# A tail expansion used below a core level

**The first attempt in these notes is wrong.** It applies the high-frequency expansion of the Green's function below a core level and finds 6.19 electrons in a shell built to hold 8.

## Model and conventions

I model the Ni 3d shell in NiO at $T=$ 600 K. This is above the compiled Néel temperature of 523 K (Fischer 2009), and I take no spin splitting. Energies are measured from the chemical potential, frequencies are in energy units, $\beta=1/k_BT$ and $\omega_m=(2m+1)\pi/\beta$. Let $G(\tau)$ be the trace of $-\langle T_\tau d(\tau)d^\dagger(0)\rangle$ over the ten spin orbitals, with

$$G(\tau)=\frac1\beta\sum_m e^{-i\omega_m\tau}G(i\omega_m),\qquad G(i\omega)=\sum_j\frac{Z_j}{i\omega-\epsilon_j},\qquad c_k=\sum_jZ_j\epsilon_j^{k-1}. \tag{1}$$

I use three poles, the deepest standing for a core state that the 3d projector overlaps. Their energies and weights are assumed, so the results belong to the model and not to the material.

| Pole | $\epsilon_j$ (eV) | $Z_j$ |
|---|---|---|
| occupied valence | −3 | 7.99 |
| empty valence | 2 | 2 |
| core, $j=\mathrm c$ | −500 | 0.01 |

The weights add up to $c_1=10$.

On $0<\tau<\beta$ the function $1/(i\omega-\epsilon)$ transforms to $-e^{-\epsilon\tau}/(1+e^{-\beta\epsilon})$. Comparing powers of $\epsilon$ about zero gives

$$\frac1{i\omega}\to-\frac12,\qquad \frac1{(i\omega)^2}\to\frac{2\tau-\beta}{4},\qquad \frac1{(i\omega)^3}\to\frac{\tau(\beta-\tau)}4. \tag{2}$$

The occupation is $n=-G(\beta^-)$. I treat $c_1/i\omega$ with (2). The rest converges absolutely, so I can set $\tau=\beta$ and pair $\pm\omega_m$:

$$n=\frac{c_1}2+\frac2\beta\sum_{m\ge0}\operatorname{Re}G(i\omega_m),\qquad \operatorname{Re}G(i\omega)=-\sum_j\frac{Z_j\epsilon_j}{\omega^2+\epsilon_j^2}. \tag{3}$$

I keep $N=$ 128 positive frequencies and their negative partners. The cutoff $\Omega=2\pi N/\beta$, halfway between the last kept and the first dropped frequency, is 41.6 eV.

## The attempt (wrong)

The cutoff is more than ten times either valence energy in magnitude, and the core pole carries a mere 0.1 % of the weight. I therefore treat every dropped frequency as high and write, **wrongly**,

$$\operatorname{Re}G(i\omega_m)\approx\sum_{k=1}^{K}(-1)^k\frac{c_{2k}}{\omega_m^{2k}}\qquad\text{for all } m\ge N. \tag{4}$$

The odd moments do not appear because their terms are imaginary. Inserting (4) in (3) gives the estimates

$$n_K=\frac{c_1}2+\frac2\beta\sum_{m=0}^{N-1}\operatorname{Re}G(i\omega_m)+\sum_{k=1}^K(-1)^kc_{2k}S_{2k}, \tag{5}$$

where, with the Hurwitz zeta function,

$$S_{2k}=\frac2\beta\sum_{m\ge N}\frac1{\omega_m^{2k}}=\frac1\pi\left(\frac\beta{2\pi}\right)^{2k-1}\zeta\!\left(2k,N+\tfrac12\right).$$

For $k=1$ the second transform in (2), taken at $\tau=\beta$, gives the equivalent form $S_2=\beta/4-(2/\beta)\sum_{m=0}^{N-1}\omega_m^{-2}$.

The moments are $c_2=$ −25.0 eV and $c_4=$ −1.25 × 10⁶ eV³. The bare sum is $n_0=$ 7.843, and the $c_2$ tail moves it to $n_1=$ 8.034. Expecting one more order to be better still, I add the $c_4$ tail and report

**$n_2=$ 6.189 electrons (wrong).**

## The symptom

The corrections grow. The step from $n_0$ to $n_1$ is 0.191, the next is −1.84, and one further order gives $n_3=$ 166. Ten spin orbitals cannot hold more than ten electrons.

The dependence on the cutoff is also off. If (4) held, the error of $n_1$ would be led by $-c_4S_4$, which falls as $N^{-3}$ at large $N$. Successive changes on doubling $N$ would then shrink by a factor of 8. With $N$, $2N$ and $4N$ frequencies I get $n_1=$ 8.0338, 8.0147 and 8.0056. The changes shrink by a factor of 2.10, close to the factor 2 of an error proportional to $1/N$.

Neither check needs the true answer. In this model I can also evaluate it from the poles: with $f(\epsilon)=1/(e^{\beta\epsilon}+1)$, it is $n=\sum_jZ_jf(\epsilon_j)=$ 8.00000.

## The faulty line

The fault is (4). For each pole it truncates a geometric series in $-\epsilon_j^2/\omega_m^2$, which converges if and only if $\omega_m>|\epsilon_j|$. The weight $Z_j$ does not enter this condition, so my appeal to a small core weight was empty.

At the first dropped frequency $\epsilon_{\mathrm c}^2/\omega_N^2=$ 143, and the series diverges at the first 1411 dropped positive frequencies. The powers of $\epsilon_{\mathrm c}$ overcome the small weight: the core pole supplies 99.98 % of $c_4$. The transforms (2) and the sums $S_{2k}$ are correct. What I lost is the remainder of the series.

## The mended derivation

I keep the remainder by using the finite identity

$$-\frac{\epsilon}{\omega^2+\epsilon^2}=\sum_{k=1}^K(-1)^k\frac{\epsilon^{2k-1}}{\omega^{2k}}-(-1)^K\frac{\epsilon^{2K+1}}{\omega^{2K}(\omega^2+\epsilon^2)},$$

valid for any real $\epsilon$ and $\omega>0$. Subtracting (3) from (5) gives the error

$$\Delta_K=n_K-n=(-1)^K\sum_jZ_j\,\frac2\beta\sum_{m\ge N}\frac{\epsilon_j^{2K+1}}{\omega_m^{2K}(\omega_m^2+\epsilon_j^2)}. \tag{6}$$

The dropped frequencies are the midpoints of intervals of width $2\pi/\beta$ that tile $(\Omega,\infty)$. For $N\gg1$ I replace $(2/\beta)\sum_{m\ge N}$ by $(1/\pi)\int_\Omega^\infty d\omega$. Each summand $F$ obeys $|F''|\le C|F|/\omega^2$ with $C$ independent of $\epsilon_j$, so the relative error of this step is of order $N^{-2}$ for each pole. Substituting $t=\epsilon_j/\omega$ and writing $x_j=\epsilon_j/\Omega$, I obtain

$$\Delta_K\simeq\frac{(-1)^K}{\pi}\sum_jZ_j\int_0^{x_j}\frac{t^{2K}}{1+t^2}\,dt. \tag{7}$$

For $K=0,1,2$ a pole thus contributes $Z_j/\pi$ times

$$\arctan x_j,\qquad \arctan x_j-x_j,\qquad \arctan x_j-x_j+\frac{x_j^3}{3}.$$

Tail subtraction removes the Taylor terms of the arctangent one at a time, and that series has radius of convergence 1.

**All poles far below the cutoff.** If every $|x_j|\ll1$ and the moment concerned does not vanish, the leading term of (7) is

$$\Delta_K\simeq\frac{(-1)^Kc_{2K+2}}{(2K+1)\pi\Omega^{2K+1}},\qquad\text{so}\qquad \Delta_0\simeq\frac{c_2}{\pi\Omega},\quad \Delta_1\simeq-\frac{c_4}{3\pi\Omega^3}. \tag{8}$$

**A core pole far beyond the cutoff.** For $x_{\mathrm c}\ll-1$ its contributions are instead

$$\Delta_1^{\mathrm c}\simeq Z_{\mathrm c}\left(\frac{|x_{\mathrm c}|}{\pi}-\frac12\right),\qquad \Delta_2^{\mathrm c}\simeq-\frac{Z_{\mathrm c}|x_{\mathrm c}|^3}{3\pi}. \tag{9}$$

The first accounts for the $1/N$ drift, and the second for the growth with order.

**The repair.** Taking $Z_{\mathrm c}$ and $\epsilon_{\mathrm c}$ as known, I remove the core pole before expanding:

$$\tilde G(i\omega)=G(i\omega)-\frac{Z_{\mathrm c}}{i\omega-\epsilon_{\mathrm c}},\qquad \tilde c_k=c_k-Z_{\mathrm c}\epsilon_{\mathrm c}^{k-1}.$$

I apply (5) to $\tilde G$ with the moments $\tilde c_k$, including $\tilde c_1$, and add the core occupation $Z_{\mathrm c}f(\epsilon_{\mathrm c})$. Call the result $\tilde n_K$. Both remaining poles have $|x_j|<1/10$, so (8) applies with $\tilde c_2=$ −20.0 eV and $\tilde c_4=$ −200 eV³.

## Size of the error at 600 K

All rows use the same 128 positive frequencies, for which $x_{\mathrm c}=$ −12.0.

| Estimate | Value | Actual error | Error from (7) | Error from (8) |
|---|---|---|---|---|
| $n_0$, bare sum | 7.84269 | −0.157 | −0.157 | −0.191 |
| $n_1$, $c_2$ tail | 8.03383 | 0.0338 | 0.0338 | 1.84 |
| $n_2$, the wrong answer | 6.18902 | −1.81 | −1.81 | −160 |
| $\tilde n_0$, core removed | 7.84743 | −0.153 | −0.153 | −0.153 |
| $\tilde n_1$, core removed, $\tilde c_2$ tail | 8.00029 | 2.94 × 10⁻⁴ | 2.94 × 10⁻⁴ | 2.95 × 10⁻⁴ |

Equation (7) reproduces all five errors, while (8) does so in the last two rows, where its premise holds. Applied to $n_1$, it overstates the error by a factor of 54.5. The core terms (9) give 0.0333 for $n_1$ and −1.84 for $n_2$, so the core pole accounts for nearly all of both errors.

The wrong answer misses 1.81 electrons, or 22.6 % of the occupation, which is worse than applying no tail correction. With the core pole removed first, the $\tilde c_2$ tail gives 8.00029 electrons, in error by 2.94 × 10⁻⁴. To match that with $n_1$ and the core pole left in, (7) requires 17.0 times as many frequencies, which puts the cutoff at 705 eV, beyond $|\epsilon_{\mathrm c}|$.

Compared with $n_0$, $n_1$ and $n_2$, which leave the core pole in, $\tilde n_1$ has the smallest error over the whole range of the figure, which plots the magnitude of (7) against the cutoff with the pole energies and weights held fixed. At the cutoff I used, $\Omega=$ 41.6 eV, $n_2$ is the worst of the four, and it improves on $n_1$ only as $\Omega$ approaches $|\epsilon_{\mathrm c}|=$ 500 eV. The error of $\tilde n_1$ falls as $\Omega^{-3}$ throughout, whereas that of $n_1$ falls roughly as $1/\Omega$ near my cutoff and reaches the $\Omega^{-3}$ law of (8) only beyond $|\epsilon_{\mathrm c}|$.

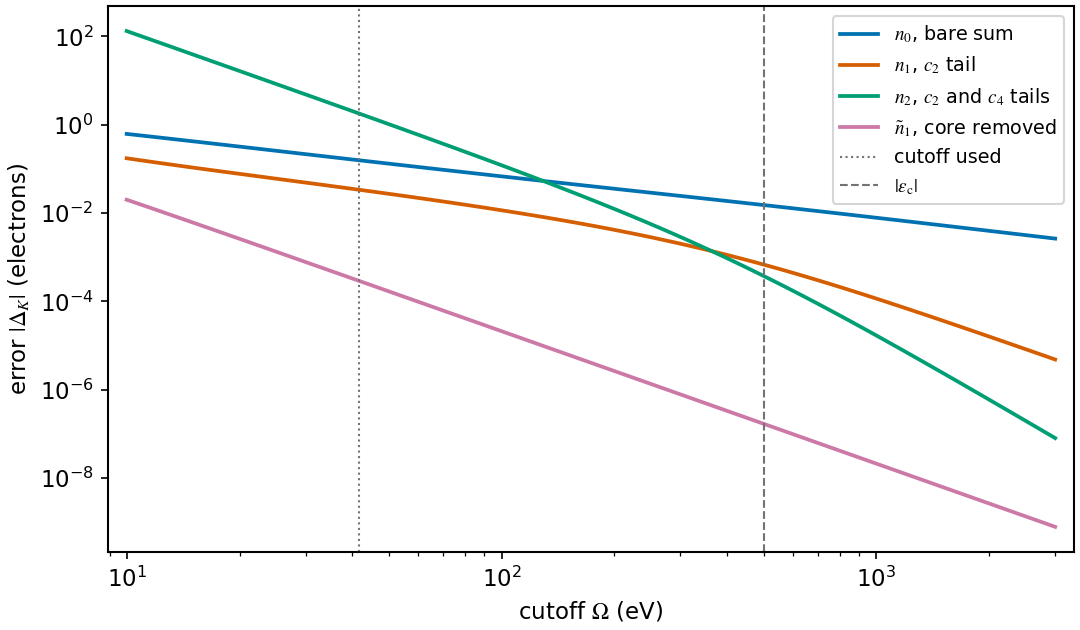

